Dear colleague,

The resistance that your gate line adds in series with its capacitance depends on where the contact lands. Take a uniform line of end-to-end resistance $R$ and total gate capacitance $C$, contacted at a fraction $a$ of its length, with $0\le a\le 1$. Its effective low-frequency resistance is
\begin{equation}
R_{\mathrm{eff}}(a)=\frac{R}{3}\,\bigl[1-3a(1-a)\bigr].
\label{eq:result}
\end{equation}
It falls from $R/3$ for a contact at an end to $R/12$ for a contact at the centre. For your gate, contacted at one quarter of its length, it is $7R/48$. Below I derive this twice, by solving the line and by counting its heat.

\paragraph{Conventions and common premises.}
Let $u$ be the position along the line divided by its length, so that $u$ runs from 0 to 1 and the contact sits at $u=a$. Signals vary as $e^{j\omega t}$ with $\omega>0$, and phasors are peak amplitudes. A current $I_0$ enters at the contact, where the voltage is $V_0$. The input impedance is $Z=V_0/I_0$, the admittance is $Y=1/Z$, and the quantity sought is
\begin{equation}
R_{\mathrm{eff}}=\lim_{\omega\to 0}\operatorname{Re}Z .
\label{eq:def}
\end{equation}
The metal carries current along $u$, without inductance. Its capacitance is lossless and spread evenly along the line, and it leads to terminals held at signal ground. The contact is a point with no resistance of its own, and no current leaves the two ends.

\paragraph{First route: solve the line.}
The contact divides the line into two arms, of fractional lengths $a$ and $1-a$. Consider one arm of fractional length $b$. Let $v$ be the distance from the contact, in units of the full line length, and let $J(v)$ be the current flowing away from the contact. Ohm's law and charge conservation give
\begin{equation}
\frac{dV}{dv}=-RJ,\qquad \frac{dJ}{dv}=-j\omega C\,V,\qquad J(b)=0 .
\label{eq:line}
\end{equation}
Eliminating $J$ gives $d^2V/dv^2=\gamma^2V$ with $\gamma^2=j\omega RC$. The condition $J(b)=0$ means that the slope of $V$ vanishes at the open end, and $V(0)=V_0$ fixes the amplitude:
\begin{equation}
V(v)=V_0\,\frac{\cosh[\gamma(b-v)]}{\cosh(\gamma b)} .
\end{equation}
The current entering the arm follows from the slope at $v=0$:
\begin{equation}
J(0)=-\frac{1}{R}\left.\frac{dV}{dv}\right|_{v=0}
=\frac{\gamma}{R}\tanh(\gamma b)\,V_0 .
\end{equation}
Both arms start from the same voltage, so their admittances add:
\begin{equation}
Y=\frac{\gamma}{R}\Bigl\{\tanh(\gamma a)+\tanh[\gamma(1-a)]\Bigr\}.
\label{eq:Y}
\end{equation}
Now let the frequency become small and use $\tanh x=x-x^3/3+O(x^5)$. The linear terms add up to $\gamma$, because $a+(1-a)=1$. With $S=a^3+(1-a)^3$,
\begin{equation}
Y=\frac{\gamma^2}{R}\left[1-\frac{S}{3}\gamma^2+O(\gamma^4)\right]
=j\omega C+\omega^2C^2\,\frac{RS}{3}+O(\omega^3).
\label{eq:Yexp}
\end{equation}
The sign of the second term comes from $\gamma^4=-\omega^2R^2C^2$. Inverting the bracket gives
\begin{equation}
Z=\frac{R}{\gamma^2}\left[1+\frac{S}{3}\gamma^2+O(\gamma^4)\right]
=\frac{1}{j\omega C}+\frac{RS}{3}+O(\omega).
\end{equation}
The first term is purely imaginary, so $R_{\mathrm{eff}}=RS/3$. Expanding the cube,
\begin{equation}
S=a^3+1-3a+3a^2-a^3=1-3a(1-a),
\end{equation}
which is equation (\ref{eq:result}).

Equation (\ref{eq:Yexp}) also tells you how to extract the resistance from a measured admittance of such a line without knowing $C$ beforehand:
\begin{equation}
R_{\mathrm{eff}}=\lim_{\omega\to0}\frac{\operatorname{Re}Y}{(\operatorname{Im}Y)^2}.
\end{equation}

\paragraph{Second route: count the heat.}
This route does not solve for the voltage profile. The mean power delivered at the contact is $\tfrac12|I_0|^2\operatorname{Re}Z$. A lossless capacitance takes up no mean power over a cycle, so all of this power becomes Joule heat in the metal. Let $I(u)$ be the current in the direction of increasing $u$. A slice $du$ has resistance $R\,du$, hence
\begin{equation}
\operatorname{Re}Z=R\int_0^1\left|\frac{I(u)}{I_0}\right|^2du .
\label{eq:heat}
\end{equation}

The low-frequency current follows from charge conservation. The current that enters at the contact charges the whole line, so the mean voltage $\bar V=\int_0^1V\,du$ obeys $I_0=j\omega C\bar V$. To the right of the contact, the current through a point $u$ charges everything beyond it:
\begin{equation}
I(u)=j\omega C\int_u^1V(u')\,du'
=I_0(1-u)+j\omega C\int_u^1\bigl[V(u')-\bar V\bigr]du' .
\end{equation}
To the left, the current runs the other way and charges the part between 0 and $u$. The same step gives $-I_0u$ plus a remainder of the same form.

The remainder has to vanish in the limit. Let $M$ be the largest value of $|I|$ on the line. By Ohm's law two points differ in voltage by at most $RM$, so $|V-\bar V|\le RM$ and the remainder is at most $\omega RC\,M$. Since the leading terms do not exceed $|I_0|$, it follows that $M\le|I_0|+\omega RC\,M$. For $\omega RC<1$ this yields
\begin{equation}
|\text{remainder}|\le\frac{\omega RC}{1-\omega RC}\,|I_0| ,
\end{equation}
which goes to zero with $\omega$. The current in the limit is therefore
\begin{equation}
\frac{I(u)}{I_0}\to
\begin{cases}
-u, & 0\le u<a,\\
1-u, & a<u\le1 .
\end{cases}
\label{eq:current}
\end{equation}
Its magnitude falls linearly to zero at each open end. Inserting it in equation (\ref{eq:heat}) gives
\begin{equation}
R_{\mathrm{eff}}=R\left[\int_0^a u^2\,du+\int_a^1(1-u)^2\,du\right]
=\frac{R}{3}\bigl[a^3+(1-a)^3\bigr],
\end{equation}
and the expansion $a^3+(1-a)^3=1-3a+3a^2$ returns equation (\ref{eq:result}).

This route also shows why the arms must not be combined as two resistors in parallel, $aR/3$ and $(1-a)R/3$. At low frequency the current divides in proportion to the capacitances of the arms, so they receive the fractions $a$ and $1-a$ of $I_0$. The heat then weights the two resistances with $a^2$ and $(1-a)^2$, which produces the cubes.

\paragraph{Your contact at one quarter.}
Completing the square makes the dependence on position plain:
\begin{equation}
R_{\mathrm{eff}}=R\left[\frac{1}{12}+\left(a-\frac12\right)^2\right].
\label{eq:square}
\end{equation}
Moving the contact from an end to the quarter point thus secures three quarters of the reduction that the centre would give.

To put ohms to this, I represent the cobalt fill by a model metal line of length 400 nm, width 20 nm and height 40 nm, with an assumed resistivity of 0.2 $\Omega\,\mu$m. Then $R$ is 100 $\Omega$. The effective resistance is 33.3 $\Omega$ for an end contact, 14.6 $\Omega$ at one quarter and 8.33 $\Omega$ at the centre. These values belong to the model line; they are not measured properties of cobalt.

The derivative $dR_{\mathrm{eff}}/da=-R(1-2a)$ gives the sensitivity to placement. At the quarter point of this line, a small shift towards the centre lowers the resistance by 0.125 $\Omega$ per nanometre.

How much does it matter where along the line the contact lands? The plot shows the low-frequency $R_{\mathrm{eff}}$ against $a$ for the model line, with $R$ fixed at 100 $\Omega$; the points mark an end, the quarter point and the centre. The curve drops steeply from either end and flattens towards the centre, so a contact at the quarter point already has most of the reduction.

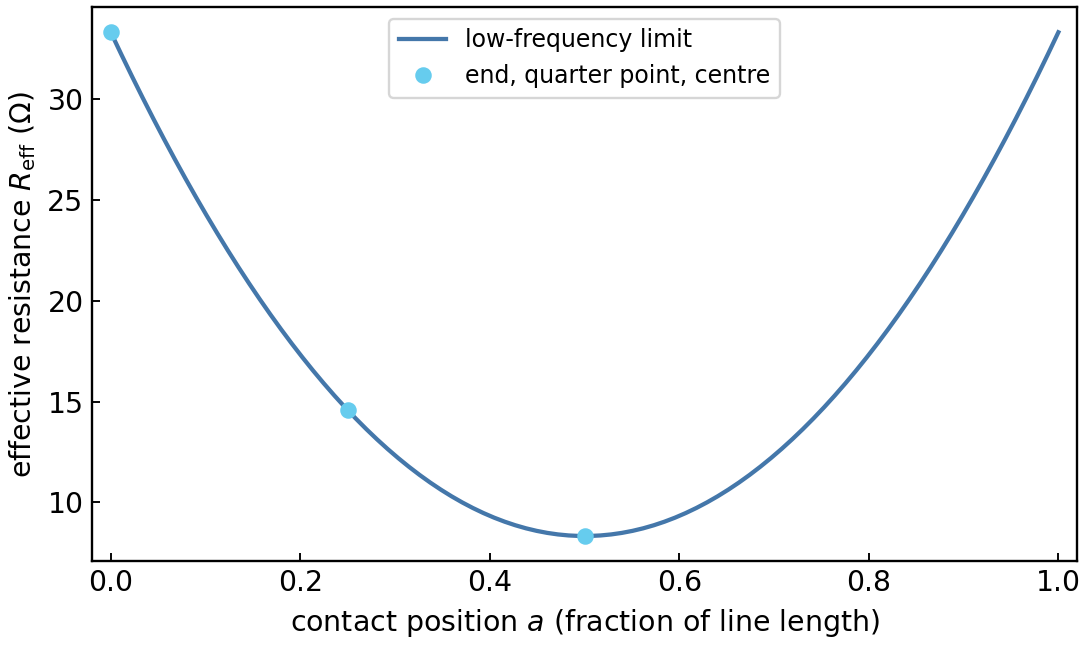

Equation (\ref{eq:Y}) also lets us test the limit at finite frequency. At $\omega RC=$ 1 the real part of $1/Y$ for the quarter contact is 14.48 $\Omega$, which lies 0.71 per cent below the low-frequency value of 14.58 $\Omega$.

\paragraph{What each route assumes.}
Both routes use the common premises listed at the start. They differ in where uniformity and low frequency enter.

The first route needs uniform resistance and uniform capacitance from the outset, because the hyperbolic solution rests on constant coefficients in equation (\ref{eq:line}). Low frequency enters after equation (\ref{eq:Y}), when the hyperbolic tangents are expanded. Within the premises, equation (\ref{eq:Y}) itself holds at any frequency.

The second route needs energy conservation, a lossless capacitance and the limit $\omega RC\to0$, which it uses to fix the current. Uniform capacitance makes that current linear in $u$. Uniform resistance enters through the heat integral and can be relaxed. If a slice has resistance $R\rho(u)\,du$, with $\rho\ge0$ and $\int_0^1\rho\,du=1$, the voltage bound $RM$ still holds and the same steps give
\begin{equation}
R_{\mathrm{eff}}=R\left[\int_0^a\rho(u)\,u^2\,du+\int_a^1\rho(u)\,(1-u)^2\,du\right].
\end{equation}
If the fill of your gate narrows somewhere, this is the formula to use: the extra resistance counts with the square of the current fraction that passes through it. A constriction next to the contact, on the longer arm, therefore costs more than the same constriction near an open end.